Dear colleague,

Two Tafel lines fix both the potential at which an electroless nickel film floats and the current density at which it grows. I derive both quantities twice, first by intersecting the lines and then by minimising a function of the potential.

THE MODEL AND ITS CONVENTIONS

Take a contact pad already covered with nickel, in an acid hypophosphite bath at 85 °C, with no wire to an external circuit. The model has two half-reactions:

H₂PO₂⁻ + H₂O → H₂PO₃⁻ + 2 H⁺ + 2 e⁻
Ni²⁺ + 2 e⁻ → Ni

The first supplies electrons to the pad and the second consumes them. Let E be the potential of the pad against a fixed reference electrode. Both partial current densities are counted as positive magnitudes per unit area of the same pad:

i_a = i_R exp[(E − E_R)/b_a]   (oxidation of hypophosphite)
i_c = i_M exp[−(E − E_M)/b_c]   (reduction of nickel ions)

The constants i_R, i_M, b_a and b_c are positive. The slopes b_a and b_c are volts per factor e in current; a slope read in volts per decade equals b ln 10. The logarithm of a current density means the logarithm of its ratio to one fixed unit, the same unit throughout.

The pair (E_R, i_R) is a point on the oxidation line, and (E_M, i_M) is a point on the reduction line. If E_R and E_M are chosen as the equilibrium potentials, i_R and i_M are the exchange current densities that belong to the lines.

The claim is that the mixed potential E_mp and the plating current density i_dep are

E_mp = [b_c E_R + b_a E_M + b_a b_c ln(i_M/i_R)]/(b_a + b_c)

ln i_dep = [E_M − E_R + b_a ln i_R + b_c ln i_M]/(b_a + b_c)

FIRST ROUTE: INTERSECT THE LINES

At steady state the floating pad stores no further charge, so the electrons released by the oxidation equal those taken up by the reduction. Hence i_a = i_c at E = E_mp. Taking logarithms of both sides gives

ln i_R + (E_mp − E_R)/b_a = ln i_M − (E_mp − E_M)/b_c

Collect the terms in E_mp on the left:

E_mp (1/b_a + 1/b_c) = E_R/b_a + E_M/b_c + ln(i_M/i_R)

Multiply by b_a b_c:

E_mp (b_a + b_c) = b_c E_R + b_a E_M + b_a b_c ln(i_M/i_R)

The factor b_a + b_c is positive, so division gives one solution, the stated E_mp.

For the current, subtract E_R from this potential:

E_mp − E_R = b_a [E_M − E_R + b_c ln(i_M/i_R)]/(b_a + b_c)

Insert the difference into the oxidation line:

ln i_dep = ln i_R + [E_M − E_R + b_c ln i_M − b_c ln i_R]/(b_a + b_c)

The coefficient of ln i_R is 1 − b_c/(b_a + b_c) = b_a/(b_a + b_c). This is the stated plating current.

Now put numbers into the model. Write the slopes as b = RT/(αF), with assumed apparent transfer coefficients α of 0.5 for the oxidation and 0.4 for the reduction. At the bath temperature this gives b_a = 61.7 mV and b_c = 77.2 mV. Assume also E_R = −0.70 V and E_M = −0.25 V against the same reference electrode, i_R = 0.1 mA/cm² and i_M = 0.2 mA/cm². The formulas then give

E_mp = −0.476 V
i_dep = 3.75 mA/cm²

Each nickel atom of mass 58.693 amu takes two electrons. In 600 s the model pad therefore gains 6.85 g/m² of nickel.

SECOND ROUTE: LET THE PAD FIND A MINIMUM

This route starts away from steady state and obtains the current before the potential. Let C be the interfacial capacitance per unit area, positive and constant. Oxidation leaves electrons on the pad and lowers E, while reduction removes them and raises E. With no external current,

C dE/dt = i_c − i_a

Define the function

Φ(E) = b_a i_a(E) + b_c i_c(E)

Differentiating the two exponentials gives dΦ/dE = i_a − i_c. The charging law is therefore C dE/dt = −dΦ/dE, and along the motion

dΦ/dt = −(i_a − i_c)²/C ≤ 0

The second derivative of Φ is i_a/b_a + i_c/b_c, which is positive. Moreover, Φ grows without bound as E goes to either plus or minus infinity. It therefore has one minimum. Below that minimum E rises, above it E falls, and the motion has no other resting point. The pad approaches the minimum from any starting potential, so the minimum is the mixed potential.

To find the least value of Φ, introduce the weights

w_a = b_a/(b_a + b_c),   w_c = b_c/(b_a + b_c)

They are positive and add up to 1. Form the weighted geometric mean of the two partial currents:

G = i_a^(w_a) · i_c^(w_c)

Since w_a/b_a = w_c/b_c = 1/(b_a + b_c), the potential E enters the exponent once with a plus sign and once with a minus sign, and it cancels:

G = i_R^(w_a) · i_M^(w_c) · exp[(E_M − E_R)/(b_a + b_c)]

Thus G has the same value at every potential. The inequality between weighted arithmetic and geometric means, valid for positive numbers and positive weights with sum 1, now gives

Φ/(b_a + b_c) = w_a i_a + w_c i_c ≥ G

Equality holds exactly when i_a = i_c. This happens at some potential, because the ratio i_a/i_c runs continuously from zero to infinity as E increases. The least value of Φ is therefore (b_a + b_c) G, and at the minimum both partial currents equal G. Hence i_dep = G, and the logarithm of G is the stated plating current.

The arithmetic mean Φ/(b_a + b_c) is compared with the geometric mean G in the figure, which also shows the two Tafel lines, all against E on a logarithmic current scale. The slopes are held at b_a = 61.7 mV and b_c = 77.2 mV, and the points on the lines at E_R = −0.70 V, i_R = 0.1 mA/cm² and E_M = −0.25 V, i_M = 0.2 mA/cm². The arithmetic mean lies above the level G except at E = −0.476 V, where it touches that level and the two Tafel lines cross.

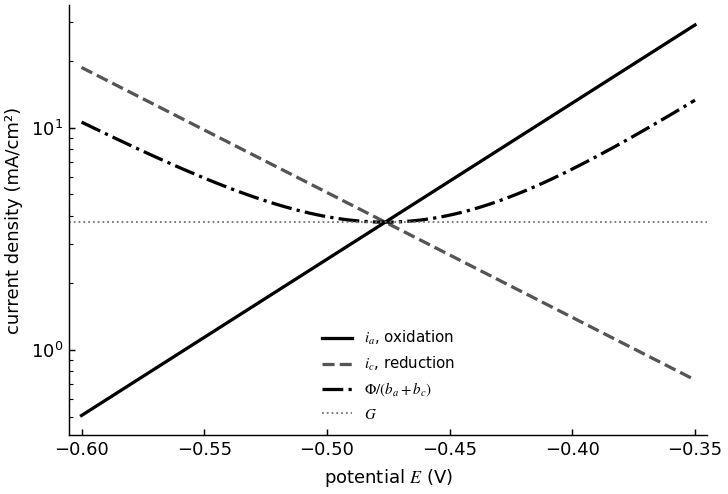

The potential follows from i_a(E_mp) = G:

E_mp = E_R + b_a ln(G/i_R)
= E_R + b_a [E_M − E_R + b_c ln(i_M/i_R)]/(b_a + b_c)

Over the common denominator, the coefficient of E_R is b_a + b_c − b_a = b_c, and the coefficient of E_M is b_a. This is the stated mixed potential.

The same function gives the settling time. For a small displacement δ from E_mp, the charging law to first order in δ is

C dδ/dt = −i_dep (1/b_a + 1/b_c) δ

The displacement decays exponentially with the time constant

τ = C b_a b_c/[(b_a + b_c) i_dep]

For an assumed capacitance of 0.5 F/m², the model pad has τ = 0.457 ms.

WHAT YOU CAN READ FROM A CHANGE OF BATH

Suppose a change of bath doubles i_R and leaves the other constants alone. The plating current is multiplied by 2^(w_a), which is 1.36 in the model, and the mixed potential falls by 23.8 mV. If i_M is doubled instead, the current is multiplied by 2^(w_c), which is 1.47, and the potential rises by the same number of millivolts. Within the model, when one of these two prefactors has increased, the sign of the potential shift tells you which one.

The choice of reference point on a line has no influence. Moving E_R by d along the oxidation line changes ln i_R by d/b_a. In the formula for ln i_dep the changes −d and +d cancel; in that for E_mp the changes +b_c d and −b_c d cancel.

WHAT EACH ROUTE ASSUMES

Both routes assume that:

– hypophosphite oxidation carries the whole anodic current and nickel reduction the whole cathodic current, so hydrogen evolution and phosphorus deposition take no share;
– the back-reactions are omitted;
– the pad has one potential, with no ohmic drop along it or in the bath;
– i_R, i_M and the slopes stay fixed, so depletion of the bath near the pad does not change them.

The first route adds steady state as a premise. It uses the two Tafel laws at one potential, E_mp. If the actual partial currents leave the lines elsewhere but meet them at E_mp, the balance at that potential still holds. The route needs no capacitance, and it does not show whether the pad returns to E_mp after a disturbance.

The second route does not presuppose steady state; it derives the approach to it. For this it needs a constant positive capacitance and partial currents that follow the instantaneous potential without memory of earlier surface states. It also needs the Tafel laws along the whole path of E, and the proof for any starting potential uses them at all E. In return it proves that the mixed potential is stable. The capacitance sets the time constant and drops out of both E_mp and i_dep.